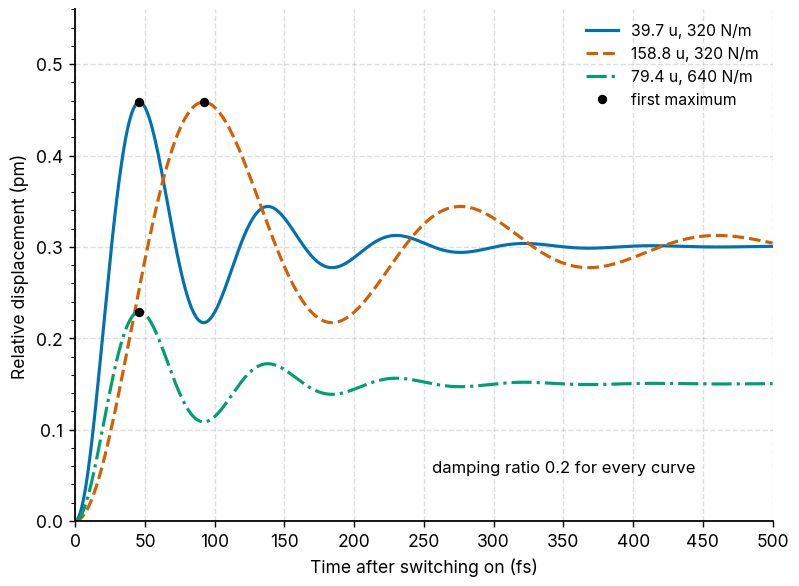

**Exercise**

In a simple model of an oxide, the indium ions move against the oxygen ions like one mass on a spring. At time zero a constant electric force is switched on, the same for all three curves. The legend gives the oscillating mass $m$ (in atomic mass units, u) and the spring stiffness $k$. The heavier masses and the stiffer spring are thought experiments, and the damping ratio is an assumed value.

A fourth oscillator has $m = 79.4$ u and $k = 160$ N/m, with the same force and damping ratio. Without calculating the force, predict:

1. the displacement at which it comes to rest;
2. the time and height of its first maximum;
3. the time and depth of the minimum that follows.

**Solution**

*Resting place.* The blue and orange curves swing about the same level, although their masses differ by a factor of four. At rest the spring balances the force, $kx = F$, so mass plays no part. The teal curve, with twice the stiffness, settles at half that level. The new spring is half as stiff as the blue one, so the level doubles, to about 0.60 pm.

*Timing.* Compare the black dots. Blue and teal peak together: both $m$ and $k$ have doubled, leaving $m/k$ unchanged. For orange, $m/k$ is four times as large and the peak comes twice as late. This is the oscillator law $t \propto \sqrt{m/k}$, which holds here because the damping ratio is fixed.

For the new oscillator,

$$\frac{m}{k} = \frac{79.4}{160} = \frac{158.8}{320},$$

exactly the orange value. It therefore keeps time with the orange curve.

*Heights.* At equal damping ratio, every curve overshoots its resting level by the same fraction. The new curve is thus the orange one stretched vertically by two:

- first maximum: about 0.92 pm at 92 fs;
- next minimum: about 0.43 pm at 184 fs.

Stiffness alone sets where the ions stop; mass helps to set only when they get there.